# Debye–Waller suppression of direct transitions and the XPS limit

For local atomic emitters with uncorrelated vibrations, the photoemission intensity per atom at initial-state energy $E$ is

$$I(E)=W\,I_{\rm direct}(E)+(1-W)\,I_{\rm DOS}(E),\qquad W=e^{-Q^2\langle u_x^2\rangle},\qquad(1)$$

where $\mathbf Q=\mathbf k_f-\mathbf q$, $\mathbf k_f$ is the photoelectron wave vector inside the crystal, $\mathbf q$ is the photon wave vector, and $\langle u_x^2\rangle$ is the mean square displacement of an atom along one axis. In the high-temperature limit of the Debye model,

$$\langle u_x^2\rangle=\frac{3\hbar^2T}{Mk_B\theta_D^2}.\qquad(2)$$

Here $M$ is the atomic mass and $\theta_D$ the Debye temperature.

## Common starting point

Take a periodic cubic crystal of $N$ atoms, one per primitive cell, at positions $\mathbf R_j+\mathbf u_j$. The Bloch states are

$$|n\mathbf k\rangle=N^{-1/2}\sum_j e^{i\mathbf k\cdot\mathbf R_j}\sum_m c_{mn}(\mathbf k)|\phi_{mj}\rangle .$$

Each orbital $\phi_{mj}$ moves rigidly with its atom, while the coefficients $c_{mn}$ and the band energies $\varepsilon_n(\mathbf k)$ keep their values for the undisplaced lattice. The final state is an undamped plane wave. Shifting the integration variable to the displaced nucleus gives each site the phase $e^{-i\mathbf Q\cdot(\mathbf R_j+\mathbf u_j)}$, multiplied by an atomic amplitude $A_m$ that is the same at all sites. With $m_n(\mathbf k)=\sum_m c_{mn}(\mathbf k)A_m$, the transition amplitude is

$$m_n(\mathbf k)\sum_j a_j e^{-i\mathbf Q\cdot\mathbf u_j},\qquad a_j=N^{-1/2}e^{-i(\mathbf Q-\mathbf k)\cdot\mathbf R_j}.$$

The energy exchanged with the vibrations is left out of the energy balance. Apart from common prefactors and the occupation factor,

$$I(E)=\frac1N\sum_{n\mathbf k}|m_n(\mathbf k)|^2\,S_{\mathbf k}\,\delta(E-\varepsilon_n(\mathbf k)),\qquad(3)$$

where $S_{\mathbf k}$ is the thermal average of $|\sum_j a_je^{-i\mathbf Q\cdot\mathbf u_j}|^2$, summed over final vibrational states when the vibrations are quantised. At each $E$, energy conservation and the detection direction fix $\mathbf k_f$, and hence $\mathbf Q$, $A_m$ and $W$.

Let $\boldsymbol\kappa$ be $\mathbf Q$ reduced to the first Brillouin zone, and let $\mathbf Q$ lie on the wave-vector grid of the periodic crystal. Then

$$\Big|\sum_j a_j\Big|^2=N\delta_{\mathbf k,\boldsymbol\kappa},\qquad \sum_j|a_j|^2=1.\qquad(4)$$

Both routes have to find $S_{\mathbf k}$ and $\langle u_x^2\rangle$.

## Route 1: classical displacements and a pair sum

**The average.** Treat the displacements as static during emission and distributed by classical harmonic statistics. The component $u$ along $\mathbf Q$ is then Gaussian, with variance $\langle u_x^2\rangle$ by cubic symmetry, so that

$$\langle e^{-iQu}\rangle=\int_{-\infty}^{\infty}\frac{e^{-u^2/2\langle u_x^2\rangle}}{\sqrt{2\pi\langle u_x^2\rangle}}\cos(Qu)\,du=e^{-Q^2\langle u_x^2\rangle/2}.$$

Expand the squared modulus in pairs of sites. A pair with $j=l$ has phase factor 1. For $j\ne l$ the displacements are independent, and the average is the product of two single-site averages:

$$\langle e^{-i\mathbf Q\cdot(\mathbf u_j-\mathbf u_l)}\rangle=e^{-Q^2\langle u_x^2\rangle}=W.$$

Therefore

$$S_{\mathbf k}=\sum_j|a_j|^2+W\sum_{j\neq l}a_ja_l^*=1+W\left(N\delta_{\mathbf k,\boldsymbol\kappa}-1\right).\qquad(5)$$

**The spectrum.** Inserting (5) in (3) gives (1), with

$$I_{\rm direct}=\sum_n|m_n(\boldsymbol\kappa)|^2\delta(E-\varepsilon_n(\boldsymbol\kappa)),\qquad I_{\rm DOS}=\frac1N\sum_{n\mathbf k}|m_n(\mathbf k)|^2\delta(E-\varepsilon_n(\mathbf k)).\qquad(6)$$

The first term conserves crystal momentum. The second contains all $\mathbf k$ in the zone. As $W\to0$, the spectrum becomes the density of states weighted by $|m_n(\mathbf k)|^2$, which is the XPS limit.

**The variance.** By equipartition, a normal mode of frequency $\omega$ contributes $k_BT/(M\omega^2)$ to $\sum_j\langle|\mathbf u_j|^2\rangle$. Dividing the sum over the $3N$ modes by $3N$ gives the variance per atom and axis. With the normalised Debye density $3\omega^2/\omega_D^3$ and $\omega_D=k_B\theta_D/\hbar$,

$$\langle u_x^2\rangle=\frac{k_BT}{M}\int_0^{\omega_D}\frac{3\omega^2}{\omega_D^3}\frac{d\omega}{\omega^2}=\frac{3k_BT}{M\omega_D^2}=\frac{3\hbar^2T}{Mk_B\theta_D^2}.$$

This variance is assigned to each atom, and correlations between atoms are set to zero.

## Route 2: counting vibrational transitions

**The model.** Give each site its own quantised oscillators $s$, so that the displacement along $\mathbf Q$ is

$$u_j=\sum_s e_s\sqrt{\frac{\hbar}{2M\omega_s}}\,(b_{js}+b_{js}^\dagger),\qquad\sum_s e_s^2=1.$$

Let $\nu_j$ denote the occupation numbers at site $j$. Define $X_j=e^{-iQu_j}$ and $D(\nu_j)=\langle\nu_j|X_j|\nu_j\rangle$, which is real because only the even part of $X_j$ contributes. The operator $\sum_ja_jX_j$ causes two kinds of transition.

1. **No occupation number changes.** The sites add coherently, with probability $|\sum_ja_jD(\nu_j)|^2$. Denote the thermal average by a bar. Since the sites are independent, the mean probability is
$$\bar D^2\Big|\sum_ja_j\Big|^2+\left(\overline{D^2}-\bar D^2\right)\sum_j|a_j|^2.$$
2. **The state of one site changes.** Orthogonality of the vibrational states at that site removes the amplitudes from all other sites. Since $X_j$ is unitary, summing over the changed states gives the mean probability
$$\left(1-\overline{D^2}\right)\sum_j|a_j|^2.$$

A change at two or more sites has zero amplitude, because each term of the operator acts on one site. Adding the two probabilities cancels $\overline{D^2}$. With (4),

$$S_{\mathbf k}=\bar D^2N\delta_{\mathbf k,\boldsymbol\kappa}+1-\bar D^2.\qquad(7)$$

Equation (3) then gives the decomposition (1) with the spectra (6) and $W=\bar D^2$.

**The thermal factor.** For one oscillator set $\eta_s^2=Q^2e_s^2\hbar/(2M\omega_s)$. Its diagonal element in the state $n$ is $e^{-\eta_s^2/2}L_n(\eta_s^2)$, where $L_n$ is a Laguerre polynomial. With $z=e^{-\hbar\omega_s/k_BT}$ and thermal probabilities $(1-z)z^n$, the generating function of the Laguerre polynomials yields

$$(1-z)\sum_{n=0}^\infty z^n e^{-\eta_s^2/2}L_n(\eta_s^2)=\exp\left[-\eta_s^2\left(\frac12+\frac{z}{1-z}\right)\right].$$

Taking the product over $s$ and squaring gives

$$W=\exp\left[-Q^2\sum_s e_s^2\frac{\hbar}{2M\omega_s}\coth\frac{\hbar\omega_s}{2k_BT}\right].$$

The sum in the exponent is the quantum variance $\langle u_x^2\rangle$, so $W$ has the form stated in (1).

**The variance.** Let the weights $e_s^2$ follow the Debye density. With $y=\omega/\omega_D$,

$$\langle u_x^2\rangle=\frac{3\hbar}{2M\omega_D}\int_0^1y\coth\left(\frac{\theta_Dy}{2T}\right)dy.\qquad(8)$$

Inserting $\coth x=1/x+x/3+\dots$ gives

$$\langle u_x^2\rangle=\frac{3\hbar^2T}{Mk_B\theta_D^2}\left[1+\frac{\theta_D^2}{36T^2}+\dots\right],\qquad(9)$$

whose leading term is (2).

## What each route assumes

Both routes assume rigidly moving orbitals, fixed Bloch coefficients and band energies, an undamped plane-wave final state, uncorrelated sites, and no vibrational energy exchange in the energy balance.

- **Route 1** also assumes static displacements with classical harmonic statistics. Its variance comes from the normal modes of a Debye crystal, and the absence of correlations is a separate premise.
- **Route 2** also assumes quantised harmonic oscillators local to each site, with a Debye distribution of weights. The absence of correlations is built into this model. Its variance (8) needs no high-temperature limit, which enters with (9).

## Application to Al(100)

Consider normal emission from the Fermi level at photon energy 1000 eV, with light incident at 70 degrees from the surface normal. The compiled work function is $\phi=$ 4.31 eV (Tran 2019). The inner potential, measured from the vacuum level down to the zero of the free-electron final-state energy, is assumed to be $V_0=$ 15 eV. With nonrelativistic dispersion,

$$k_f=\frac{\sqrt{2m_e(\hbar\omega_{\rm ph}-\phi+V_0)}}{\hbar},\qquad q=\frac{\omega_{\rm ph}}{c},\qquad Q^2=k_f^2+q^2+2k_fq\cos\alpha,$$

where $\omega_{\rm ph}$ is the photon frequency and $\alpha$ the angle of incidence. The plus sign arises because the light travels into the crystal and the electron out of it. This gives $k_f=$ 16.3 Å⁻¹, $q=$ 0.507 Å⁻¹ and $Q=$ 16.5 Å⁻¹.

The atomic mass is 26.98 amu. The compiled Debye temperature, 428 K (Wikipedia), is used at all temperatures and for all emitting atoms. The table compares the classical variance (2) with the quantum variance (8).

| $T$ (K) | $\langle u_x^2\rangle$ from (8) (Å²) | $W$ from (8) | $W$ from (2) |
|---|---|---|---|
| 100 | 0.00423 | 0.317 | 0.450 |
| 300 | 0.00932 | 0.0798 | 0.0911 |
| 450 | 0.0136 | 0.0252 | 0.0275 |
| 600 | 0.0179 | 0.00776 | 0.00831 |

Since $\coth x>1/x$ for $x>0$, the quantum variance is the larger one and gives the smaller $W$. In this model the weight $1-W$ of the density-of-states term exceeds the direct weight $W$ at every listed temperature. At 600 K it reaches 0.992 with the quantum variance, and the spectrum approaches the matrix-element-weighted density of states.

Temperature is varied in the figure, which shows the direct weight $W$ obtained from (8) and from (2) for Al(100) at a fixed photon energy of 1000 eV, an incidence angle of 70 degrees and $\theta_D=$ 428 K. On cooling, the classical curve rises towards 1, while zero-point motion makes the quantum curve level off near 0.426, below the line of equal weights. On heating, the two curves draw together and fall towards zero, the XPS limit.

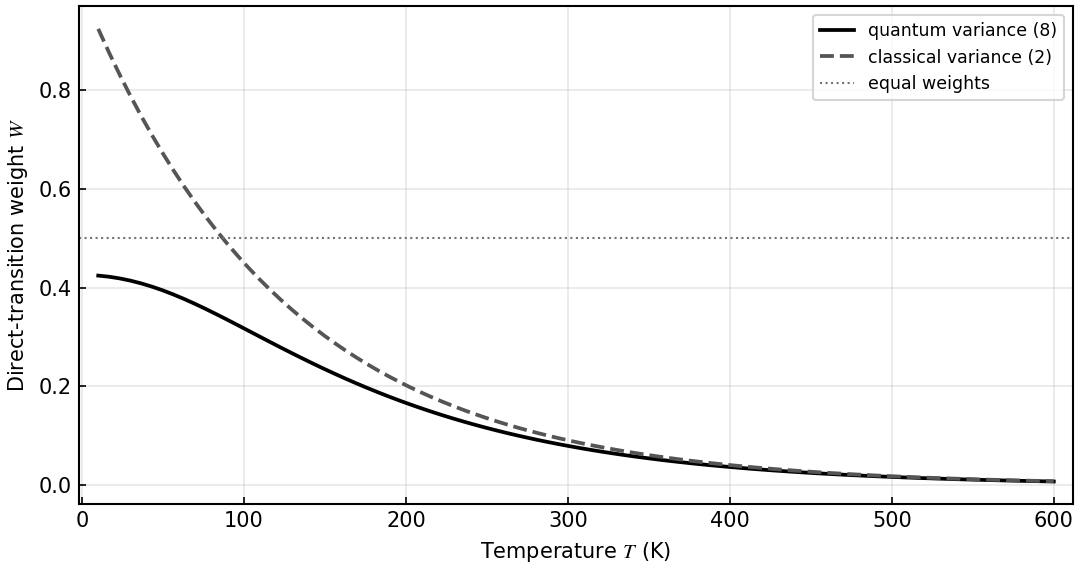

